# Quarter-power coarsening of striped domains

**Beside the law itself.** In the two models below, with the initial spectrum or the self-similarity assumed there, stripes that relax by unbending against local friction obey

$$\frac{d\xi}{dt}=\frac{cK}{\zeta\,\xi^3},\qquad \xi^4-\xi_0^4=\frac{4cK}{\zeta}\,t .$$

Here $\xi$ is the orientational correlation length, $\xi_0$ its value at $t=0$, $K$ the bending modulus, $\zeta$ the friction coefficient and $c$ a pure number. The comments below derive the law for a stack of gently bent stripes, where $c$ can be calculated, and then for a pattern with large bends, where $c$ stays a parameter.

**Beside "standing lamellae form stripes".** Seen from above, the lamellae are stripes in the $(x,y)$ plane. They run along $y$ and are stacked along $x$ over a width $H$, from $x=-H/2$ to $x=H/2$. Let $u(x,y,t)$ be the displacement of the stripes along $x$. The premises are:

1. The pattern is the same at every depth of the film.
2. The stripe spacing is fixed, and the two side edges of the stack are free.
3. Slopes are small, and $H$ is small compared with the radius of curvature of the stripes.
4. Friction is local, proportional to the velocity of the stripes along their normal, and inertia is left out.
5. The initial slopes are Gaussian with zero mean, and their statistics do not depend on $y$.

**Beside "K" and "ζ": which units?** The bending energy per film area is $\tfrac12K\kappa^2$, with $\kappa$ the stripe curvature. Since $\kappa^2$ is an inverse area, $K$ is an energy. The friction force per film area is $-\zeta v$, so $\zeta$ has the unit J s/m⁴. Hence $K/\zeta$ is a length to the fourth power per time, as the law requires. If bending and friction both act throughout a film of thickness $h$, then $K$ and $\zeta$ are both proportional to $h$, and $K/\zeta$ does not depend on thickness.

**Beside "the spacing stays fixed".** The stripes are level lines of the phase $\varphi=x-u$, and fixed spacing means $|\nabla\varphi|=1$:

$$(1-\partial_xu)^2+(\partial_yu)^2=1 .$$

To second order in the displacement this gives $\partial_xu=\tfrac12(\partial_yu)^2$, so

$$u(x,y,t)=U(y,t)+\tfrac12\,x\,(\partial_yU)^2 .$$

To first order all stripes therefore share one shape $U(y,t)$. The second-order term is the small fanning of parallel curves: a stripe at distance $x$ from the middle one has curvature $\kappa/(1-x\kappa)$, which reduces to $\kappa$ when $|x\kappa|\ll1$. This is where premise 3 enters.

**Beside "the bending force".** To first order $\kappa=\partial_y^2U$, and the stack has the energy

$$F=\frac{HK}{2}\int(\partial_y^2U)^2\,dy .$$

Vary $U$ by $\delta U$, which vanishes with its slope at the far ends. Two integrations by parts move two derivatives off $\delta U$, and each changes the sign once:

$$\delta F=HK\int\partial_y^2U\,\partial_y^2\delta U\,dy=HK\int\partial_y^4U\,\delta U\,dy .$$

The force per area along $x$ is thus $-K\,\partial_y^4U$. The forces that keep the spacing fixed act between neighbouring stripes in opposite directions. With free edges they sum to zero across the stack.

Why the cube in $K/\xi^3$, when there are four derivatives? Take $U=(m/q)\cos qy$, whose slope has amplitude $m$. The force amplitude is $Kq^4(m/q)=Kmq^3$. One power of $q$ is used up in turning displacement into slope. At a given slope, a bend of length $1/q=\xi$ feels a force per area proportional to $K/\xi^3$.

**Beside "relaxes against friction".** Without inertia the bending force and the friction force cancel:

$$\zeta\,\partial_tU=-K\,\partial_y^4U .$$

Thermal kicks add a random force of zero mean. Because the equation is linear, the average of $U$ over these kicks, for a given initial shape, obeys the equation as written. From here on $U$ denotes this average. A mode of wavenumber $q$ decays as

$$U_q(t)=U_q(0)\,e^{-Kq^4t/\zeta}.$$

**Beside "the correlation length".** To first order the stripe angle is $\theta=\partial_yU$. Its correlation function and spectrum are related by

$$C(y,t)=\langle\theta(y'+y,t)\,\theta(y',t)\rangle=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,S(q,t)\cos qy .$$

Define $\xi$ by the curvature of $C$ at its top:

$$\frac1{\xi^2}=-\frac{\partial_y^2C(0,t)}{C(0,t)}=\frac{\int q^2S\,dq}{\int S\,dq}.$$

Take the initial spectrum $S(q,0)=A\,e^{-a^4q^4}$, flat at small $q$ and cut off near $1/a$. The spectrum is quadratic in the amplitude, so it decays at twice the rate of the amplitude:

$$S(q,t)=A\,e^{-s^4q^4},\qquad s^4=a^4+\frac{2Kt}{\zeta}.$$

The substitution $p=s^4q^4$ turns both integrals into gamma functions:

$$\int_{-\infty}^{\infty}e^{-s^4q^4}dq=\frac{\Gamma(1/4)}{2s},\qquad
\int_{-\infty}^{\infty}q^2e^{-s^4q^4}dq=\frac{\Gamma(3/4)}{2s^3}.$$

Their ratio gives

$$\xi^2=\frac{\Gamma(1/4)}{\Gamma(3/4)}\,s^2 .$$

**Beside "hence dξ/dt".** Square this result and insert $s^4$:

$$\xi^4=\left[\frac{\Gamma(1/4)}{\Gamma(3/4)}\right]^2\left(a^4+\frac{2Kt}{\zeta}\right).$$

The time derivative is $4\xi^3\,d\xi/dt=2[\Gamma(1/4)/\Gamma(3/4)]^2K/\zeta$. Division by $4\xi^3$ yields

$$\frac{d\xi}{dt}=\frac{cK}{\zeta\xi^3},\qquad c=\frac12\left[\frac{\Gamma(1/4)}{\Gamma(3/4)}\right]^2 .$$

For the stack, $c$ = 4.38. This value belongs to the definition of $\xi$ used here. A length defined as $b\xi$, with constant $b$, obeys the same law with $b^4c$ in place of $c$.

**Beside "growing as $t^{1/4}$".** Multiplying the rate law by $4\xi^3$ makes its left side $d(\xi^4)/dt$ and its right side constant. Integration from $0$ to $t$ gives the law for $\xi^4-\xi_0^4$, or

$$\xi=\xi_0\left(1+\frac{t}{t_0}\right)^{1/4},\qquad t_0=\frac{\zeta\,\xi_0^4}{4cK}.$$

The slope on a log-log plot is

$$\frac{d\ln\xi}{d\ln t}=\frac14\,\frac{t}{t+t_0}.$$

It tends to $1/4$ for $t\gg t_0$. The pure power $\xi\propto t^{1/4}$ is this late-time limit, while the linear growth of $\xi^4$ holds from the start.

**Beside the choice of initial spectrum.** Let $S(q,0)$ be any bounded spectrum that is continuous at $q=0$ with $S(0,0)>0$. Put $s^4=2Kt/\zeta$ and $q=p/s$. The integrands then contain $S(p/s,0)\,e^{-p^4}$, and $S(p/s,0)$ tends to $S(0,0)$ as $s$ grows. This constant cancels in the ratio, so $\xi^4/t$ tends to $4cK/\zeta$ with the same $c$.

**Beside "domains".** In the stack, a domain is a length of stripe that leans to one side, and it ends where $\theta$ changes sign. The linear equation keeps $\theta$ Gaussian. Two Gaussian variables of zero mean, equal variance and correlation $\rho$ have opposite signs with probability $\arccos(\rho)/\pi$. For points a small distance $\delta$ apart, $\rho=1-\delta^2/(2\xi^2)$ and $\arccos\rho=\delta/\xi$ to leading order. There are thus $1/(\pi\xi)$ sign changes per length, and the mean domain length is

$$L=\pi\xi .$$

The domains coarsen with the same quarter power.

**Beside the same law for large bends.** For a labyrinth of strongly bent stripes, replace premises 2, 3 and 5 by these: the pattern keeps its statistical form while its one length $\xi$ grows, bending holds all the stored energy that changes, and local friction is the whole dissipation. The mean energy per area is then $fK/\xi^2$, and the mean square normal velocity is $g^2(d\xi/dt)^2$, with constant positive numbers $f$ and $g$. Energy lost equals energy dissipated:

$$\frac{2fK}{\xi^3}\frac{d\xi}{dt}=\zeta g^2\left(\frac{d\xi}{dt}\right)^2 .$$

Division by $d\xi/dt>0$ returns the rate law with $c=2f/g^2$. The stack is a separate case, because its mean square slope $C(0,t)=A\,\Gamma(1/4)/(4\pi s)$ falls with time. Its $c$ therefore comes from the spectrum and not from a constant $f$.

**Beside a numerical case.** Consider a model of standing PS-b-PMMA lamellae annealed at 230 °C, that is $T$ = 503.15 K. The initial spectrum is $A\,e^{-a^4q^4}$, as above, and all parameters of the film are assumed:

| Assumed parameter | Value |
|---|---|
| bending modulus $K/(k_BT)$ | 40 |
| friction $\zeta$ | 2 × 10¹² J s/m⁴ |
| lamellar period | 25 nm |
| number of periods in the stack | 4 |
| initial correlation length $\xi_0$ | 50 nm |
| initial root-mean-square slope $\sigma_0$ | 0.05 |

The modulus is $K$ = 2.78 × 10⁻¹⁹ J and the stack width is $H$ = 100 nm. By the definition of $\xi$, the root-mean-square curvature at the start is $\sigma_0/\xi_0$. At the edge of the stack the parameter $|x\kappa|$ of premise 3 is then $H\sigma_0/(2\xi_0)$ = 0.0500. It falls afterwards, since the slope decreases and $\xi$ grows.

The crossover time is $t_0$ = 2.57 s. After an anneal of 10 min the law gives

$$\xi=\xi_0\,(1+t/t_0)^{1/4},$$

which is $\xi$ = 196 nm, with a mean domain length $L$ = 615 nm. The log-log slope at that time is 0.2489. An anneal 16 times as long multiplies $\xi$ by 1.9980. The factor lies below $16^{1/4}=2$ because $\xi_0^4$ is still part of $\xi^4$. These lengths are results of the model with its assumed parameters: within it, doubling the domain length at late times costs a sixteenfold anneal.

The correlation length stays close to $\xi_0$ = 50 nm for $t\ll t_0$, bends upward around $t_0$ and then merges with the pure power $\xi_0(t/t_0)^{1/4}$. Both curves show $\xi$ against annealing time at 230 °C, with the modulus, friction and initial correlation length of the table held fixed.

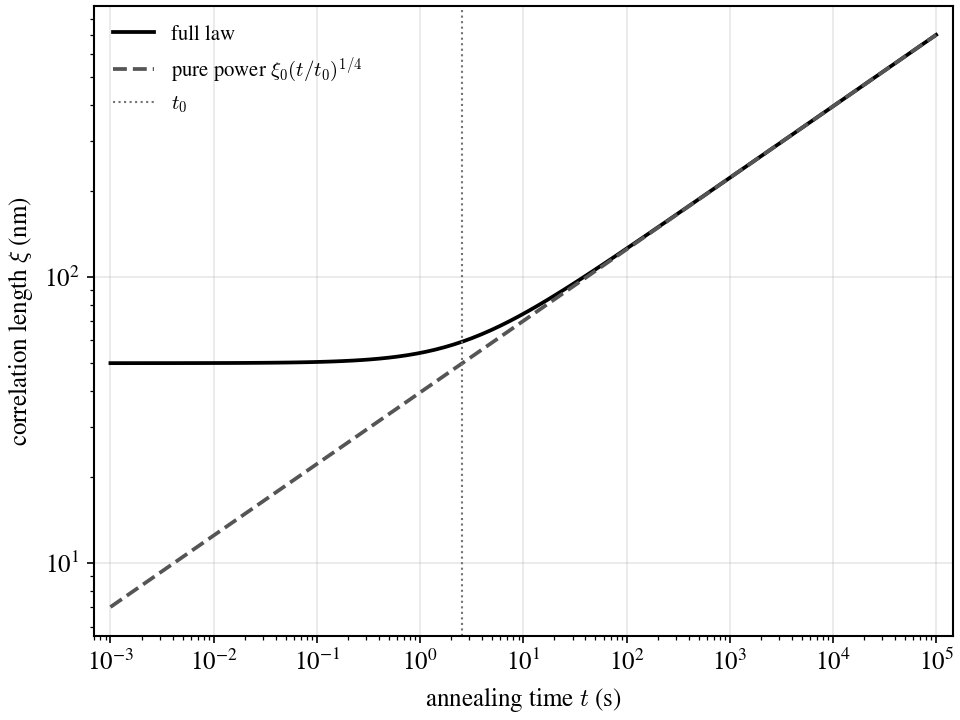

